**Problem.** A metal film of $N$ atomic layers is deposited on a substrate. Its conduction electrons are confined between the substrate interface and the free surface. Let $\theta = 2k_F d$ be the phase per layer, with $k_F$ the Fermi wavenumber and $d$ the layer spacing.

(a) Find the film energy as a function of $N$.
(b) Find which heights are stable against splitting into neighbouring heights.
(c) Show that for $\theta$ close to an odd multiple of $\pi$ the stable heights have one parity, and that the favoured parity switches about every $\pi/|\theta-(2m+1)\pi|$ layers, with $2m+1$ the odd integer nearest to $\theta/\pi$.
(d) Evaluate the switching for a Pb(111) film whose layer spacing is contracted by 1 percent.

## Premises and conventions

1. The electrons are independent and free, with mass $m_e$ and two spin states, at zero temperature. They move in a flat well of width $L_N$ with impenetrable walls. Energies are measured from the bottom of the well.
2. A reservoir holds the chemical potential at $\mu=\hbar^2k_F^2/2m_e$ for every height. The wavenumber $k_F$ belongs to the electron density $n$ of the layers, so $n=k_F^3/3\pi^2$.
3. The walls stand a fixed distance $b$ further apart than the nominal thickness, $L_N=Nd+b$. The value of $b$ follows from the condition that the film is neutral on average over the quantum oscillation.
4. All other contributions to the energy per area are linear in $N$: a constant for the two boundaries and an equal amount for each layer.
5. Terraces are wide, so energies are compared per area and step energies are left out.

## (a) Energy of the film

**Subbands.** The walls select the normal wavenumbers $q\pi/L$ with $q=1,2,\dots$. Each starts a subband at
$$E_q=\frac{\hbar^2}{2m_e}\left(\frac{q\pi}{L}\right)^2=\mu\,\frac{q^2}{\nu^2},\qquad \nu=\frac{k_FL}{\pi}.$$
Motion in the plane gives each subband the constant density of states $m_e/\pi\hbar^2$ per area, both spins included. Since electrons are exchanged with a reservoir, the energy to compare is the grand potential. An occupied subband contributes
$$\int_{E_q}^{\mu}(E-\mu)\,\frac{m_e}{\pi\hbar^2}\,dE=-\frac{m_e}{2\pi\hbar^2}(\mu-E_q)^2 .$$
With $m_e\mu/\hbar^2=k_F^2/2$, the sum over occupied subbands is
$$\Omega=-W_0\,F(\nu),\qquad W_0=\frac{\mu k_F^2}{4\pi},\qquad F(\nu)=\sum_{q=1}^{M}\left(1-\frac{q^2}{\nu^2}\right)^2,$$
where $M$ is the integer part of $\nu$. Let $f=\nu-M$ be its fractional part, $0\le f<1$.

**Evaluating the sum.** The power sums are
$$\sum_{q=1}^M q^2=\frac{M^3}{3}+\frac{M^2}{2}+\frac M6,\qquad \sum_{q=1}^M q^4=\frac{M^5}{5}+\frac{M^4}{2}+\frac{M^3}{3}-\frac{M}{30}.$$
Insert $M=\nu-f$ and collect powers of $\nu$. With the abbreviations
$$b_3=f\left(f-\tfrac12\right)(f-1),\qquad b_4=f^2(1-f)^2-\tfrac1{30},\qquad b_5=f^5-\tfrac52f^4+\tfrac53f^3-\tfrac16f,$$
the result is
$$\sum q^2=\frac{\nu^3}{3}+\left(\tfrac12-f\right)\nu^2+\left(f^2-f+\tfrac16\right)\nu-\frac{b_3}{3},$$
$$\sum q^4=\frac{\nu^5}{5}+\left(\tfrac12-f\right)\nu^4+2\left(f^2-f+\tfrac16\right)\nu^3-2b_3\nu^2+b_4\nu-\frac{b_5}{5}.$$
Now form $F=M-2\nu^{-2}\sum q^2+\nu^{-4}\sum q^4$ and compare powers:

- $\nu^1$: $1-\tfrac23+\tfrac15=\tfrac8{15}$.
- $\nu^0$: $-f-2(\tfrac12-f)+(\tfrac12-f)=-\tfrac12$.
- $\nu^{-1}$: the two terms in $f^2-f+\tfrac16$ cancel.
- $\nu^{-2}$: $\tfrac23b_3-2b_3=-\tfrac43b_3$.

Therefore
$$F(\nu)=\frac{8\nu}{15}-\frac12-\frac{4b_3(f)}{3\nu^2}+\frac{b_4(f)}{\nu^3}-\frac{b_5(f)}{5\nu^4}.$$
The first two terms are linear in the width. The others oscillate, because $f$ returns to its value each time $\nu$ grows by one.

**Position of the walls.** The number of electrons per area is
$$\frac{m_e}{\pi\hbar^2}\sum_{q=1}^M(\mu-E_q)=\frac{k_F^2}{2\pi}\sum_{q=1}^M\left(1-\frac{q^2}{\nu^2}\right)
=\frac{k_F^2}{2\pi}\left[\frac{2\nu}{3}-\frac12-\frac{f^2-f+\frac16}{\nu}+\frac{b_3}{3\nu^2}\right].$$
Both $f^2-f+\tfrac16$ and $b_3$ integrate to zero over $0<f<1$. Averaging over $f$ with the powers of $\nu$ held fixed leaves the first two terms. Neutrality on average demands that they equal $nNd$:
$$\frac{k_F^3L_N}{3\pi^2}-\frac{k_F^2}{4\pi}=\frac{k_F^3}{3\pi^2}\,Nd
\quad\Longrightarrow\quad b=L_N-Nd=\frac{3\pi}{4k_F}.$$
In terms of the phase per layer,
$$\nu_N=\frac{k_FL_N}{\pi}=\frac{N\theta}{2\pi}+\frac34 .$$
This, with $\Omega=-W_0F(\nu_N)$, answers part (a), up to the terms linear in $N$ of premise 4.

## (b) Stable heights

**Criterion.** Let a film of height $N$ split into equal areas of heights $N+1$ and $N-1$. The amount of metal is conserved. The energy per area changes by $D(N)/2$, where
$$D(N)=\Omega(N+1)+\Omega(N-1)-2\Omega(N).$$
The height $N$ is stable against this splitting if $D(N)>0$ and unstable if $D(N)<0$. Every contribution linear in $N$ drops out of $D$, including those of premise 4 and the first two terms of $F$.

**Leading order.** Each layer raises $\nu$ by $\kappa=\theta/2\pi$. Keep $\kappa$ fixed and let $\nu$ be large. Then $(\nu\pm\kappa)^{-2}=\nu^{-2}[1+O(1/\nu)]$, and the terms in $b_4$ and $b_5$ are smaller than $\nu^{-2}$ by at least one power of $\nu$. Hence
$$D(N)=\frac{4W_0}{3\nu_N^2}\left[C(\nu_N)+O(1/\nu_N)\right],\qquad
C(\nu)=\tilde b(\nu+\kappa)+\tilde b(\nu-\kappa)-2\tilde b(\nu),$$
where $\tilde b$ is $b_3$ continued with period one.

**Sign of $C$.** Write
$$\theta=(2m+1)\pi+\delta,\qquad \kappa=m+\tfrac12+\frac{\delta}{2\pi},\qquad e=\frac{|\delta|}{2\pi}<\tfrac12 .$$
Whole periods can be removed from the arguments, so
$$C=\tilde b\left(f+\tfrac12+e\right)+\tilde b\left(f+\tfrac12-e\right)-2b_3(f).$$

*Case 1: $0\le f\le\frac12-e$.* Both shifted arguments lie between 0 and 1, so the cubic itself applies. For it, $b_3(x+e)+b_3(x-e)=2b_3(x)+(6x-3)e^2$. With $x=f+\frac12$,
$$C=2f\left(f-\tfrac12\right)\left[\left(f+\tfrac12\right)-(f-1)\right]+6fe^2=-3f\left(\tfrac12-f-2e^2\right).$$
For $e>0$ we have $\frac12-f\ge e>2e^2$, so $C<0$ for $f>0$. For $e=0$ the same sign holds for $0<f<\frac12$.

*Case 2: $\frac12-e\le f\le\frac12$.* Put $h=\frac12-f$, so that $0\le h\le e$. The larger argument exceeds 1 by $e-h$, and one period is subtracted. The smaller argument is $1-h-e$. Expanding the cubics gives
$$C=b_3(e-h)+b_3(1-h-e)-2b_3\left(\tfrac12-h\right)=-\tfrac32\,h\,(1-2e)^2,$$
which is negative for $h>0$.

*Case 3: $\frac12<f<1$.* The identity $b_3(1-f)=-b_3(f)$ makes $\tilde b$ odd, so $C(-\nu)=-C(\nu)$. The two cases above then give $C>0$.

Thus $C$ is negative in the first half of each period of $\nu$ and positive in the second half. It has the sign of $-\sin 2\pi\nu$. Since
$$-\sin 2\pi\nu_N=-\sin\left(N\theta+\tfrac{3\pi}{2}\right)=\cos N\theta,$$
the answer to leading order is
$$\boxed{\;N\ \text{is stable if }\cos(N\theta)>0\ \text{and unstable if }\cos(N\theta)<0\;}$$
The slope of $C$ at its zeros is finite and nonzero. The correction $O(1/\nu)$ can therefore change the sign of $D$ within a window of width $O(1/\nu)$ in $f$ around a zero, and for large $\nu$ not outside it.

## (c) Parity and its switching

Insert $\theta=(2m+1)\pi+\delta$. The product $(2m+1)N$ is even or odd together with $N$, so
$$\cos N\theta=(-1)^N\cos N\delta .$$
The first factor alternates from layer to layer. The second varies slowly if $|\delta|$ is small compared with $\pi$. Two situations follow:

- Where $\cos N\delta>0$, even heights are stable and odd heights are unstable.
- Where $\cos N\delta<0$, odd heights are stable and even heights are unstable.

The favoured parity changes where the slow factor vanishes, at the real positions
$$x_j=\left(j-\tfrac12\right)\frac{\pi}{|\delta|},\qquad j=1,2,3,\dots$$
The distance between successive switches is
$$\boxed{\;\Lambda=x_{j+1}-x_j=\frac{\pi}{|\delta|}=\frac{\pi}{|2k_Fd-(2m+1)\pi|}\;}$$
For $|\delta|<\pi/2$ this length exceeds 2. Each interval between switches then contains at least two successive integers, and so at least one height of the favoured parity. For $\delta=0$ there is no switch.

The word "about" in the problem has two sources. Heights are integers, so when no $x_j$ is an integer, the number of heights between two switches is one of the two integers next to $\Lambda$, or $\Lambda$ itself if it is an integer. In addition, the window of width $O(1/\nu)$ in $f$ can displace a switch by $O(1/(\nu e))$ layers, since the slow part of the phase moves $f$ by $e$ per layer. This displacement tends to zero for thick films.

**Signature of a switch.** Let $N$ and $N+1$ be the integers on either side of $x_j$. If $N$ has the parity favoured below $x_j$, then $N+1$ has the parity favoured above it, and both heights are stable. Otherwise both are unstable. A switch thus appears as two neighbouring heights of equal stability.

## (d) Pb(111) with contracted layers

**Phase per layer.** The film is modelled as an fcc lattice with cubic lattice parameter $a$, cut along (111), with an assumed number $z=$ 4 of free electrons per atom. The contraction $c$ acts on the layer spacing, while the lattice in the plane keeps its bulk dimensions. Each atom occupies the area $A=\sqrt3\,a^2/4$ in its layer, and the spacing is $d=(1-c)\,a/\sqrt3$. The density is $n=z/(Ad)$, so
$$\theta^3=8k_F^3d^3=24\pi^2z\,\frac{d^2}{A}=\frac{32\pi^2z}{\sqrt3}(1-c)^2,
\qquad
\theta=\left(\frac{32\pi^2z}{\sqrt3}\right)^{1/3}(1-c)^{2/3}.$$
The lattice parameter cancels. The exponent is $2/3$ rather than 1 because the contraction raises the electron density, and with it $k_F$, while it shortens $d$.

**Switching length.** The nearest odd multiple of $\pi$ is $3\pi$, so $m=1$. The model gives:

| Quantity | $c=0$ | $c=$ 1 percent |
|---|---|---|
| $\theta$ (rad) | 9.00 | 8.94 |
| $\delta=\theta-3\pi$ (rad) | −0.423 | −0.483 |
| $\Lambda=\pi/\lvert\delta\rvert$ (layers) | 7.42 | 6.50 |

Here $\theta$ lies below $3\pi$. The contraction lowers it further, so $|\delta|$ grows and the parity switches after fewer layers.

For the contracted film the second and third switches lie at $x_2=$ 9.75 and $x_3=$ 16.2. Odd heights are therefore favoured from 4 to 9 layers, even heights from 10 to 16, and odd heights again from 17 layers up to the next switch.

**Check with the full sum.** The next table gives $D(N)/W_0=2F(\nu_N)-F(\nu_{N+1})-F(\nu_{N-1})$. Here $F$ is summed directly over the subbands, without the expansion in $1/\nu$.

| $N$ | $\cos N\theta$ | $D(N)/W_0$ | Height |
|---|---|---|---|
| 5 | 0.749 | 0.00276 | stable |
| 6 | −0.971 | −0.00271 | unstable |
| 7 | 0.971 | 0.00208 | stable |
| 8 | −0.748 | −0.00142 | unstable |
| 9 | 0.354 | 5.80 × 10⁻⁴ | stable |
| 10 | 0.121 | 8.34 × 10⁻⁵ | stable |
| 11 | −0.568 | −4.57 × 10⁻⁴ | unstable |
| 12 | 0.886 | 6.66 × 10⁻⁴ | stable |
| 13 | −1.00 | −6.51 × 10⁻⁴ | unstable |
| 14 | 0.885 | 5.07 × 10⁻⁴ | stable |
| 15 | −0.568 | −3.31 × 10⁻⁴ | unstable |
| 16 | 0.120 | 7.60 × 10⁻⁵ | stable |
| 17 | 0.355 | 1.44 × 10⁻⁴ | stable |
| 18 | −0.749 | −2.50 × 10⁻⁴ | unstable |

The two signs agree in every row. The stable heights are odd up to 9, even from 10 to 16, and odd again at 17. The neighbouring stable pairs 9, 10 and 16, 17 mark the two switches. They are 7 layers apart, one of the two integers next to $\Lambda=$ 6.50.

$D(N)/W_0$ is plotted against the height for the film contracted by 1 percent, with $z=$ 4; positive values mean stable heights. The points are the full sum, and the curves continue the leading-order result $4C/3\nu_N^2$ smoothly between heights of the same parity. The two curves cross at zero at $x_2$ and $x_3$, where the favoured parity switches.

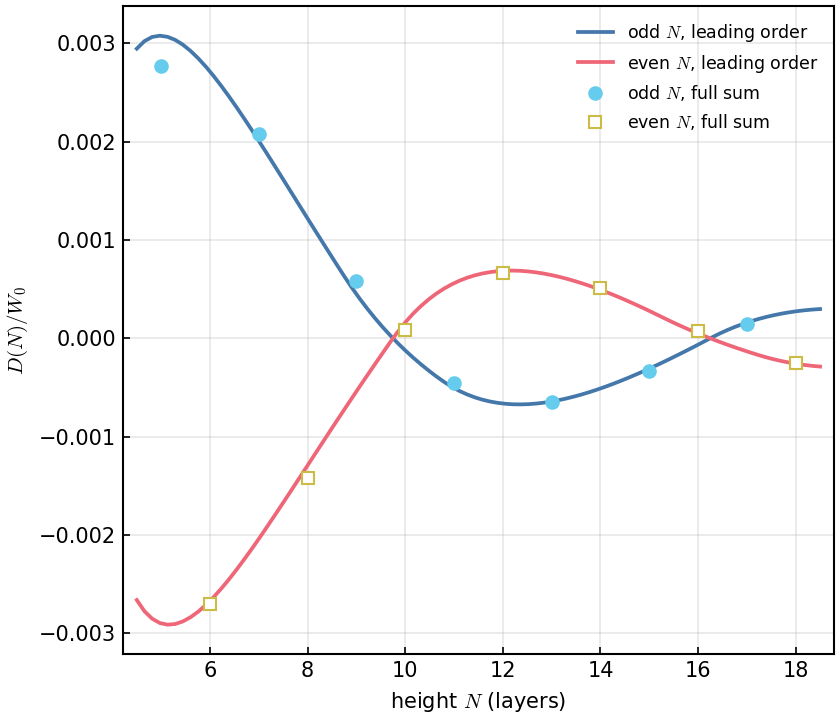

The contraction also changes the verdict on a single height. For 10 layers, $\cos N\theta$ is −0.462 without contraction and 0.121 with it. By the leading-order criterion the film of 10 layers is unstable in the first case and stable in the second.

These numbers belong to the free-electron model with the assumed $z$.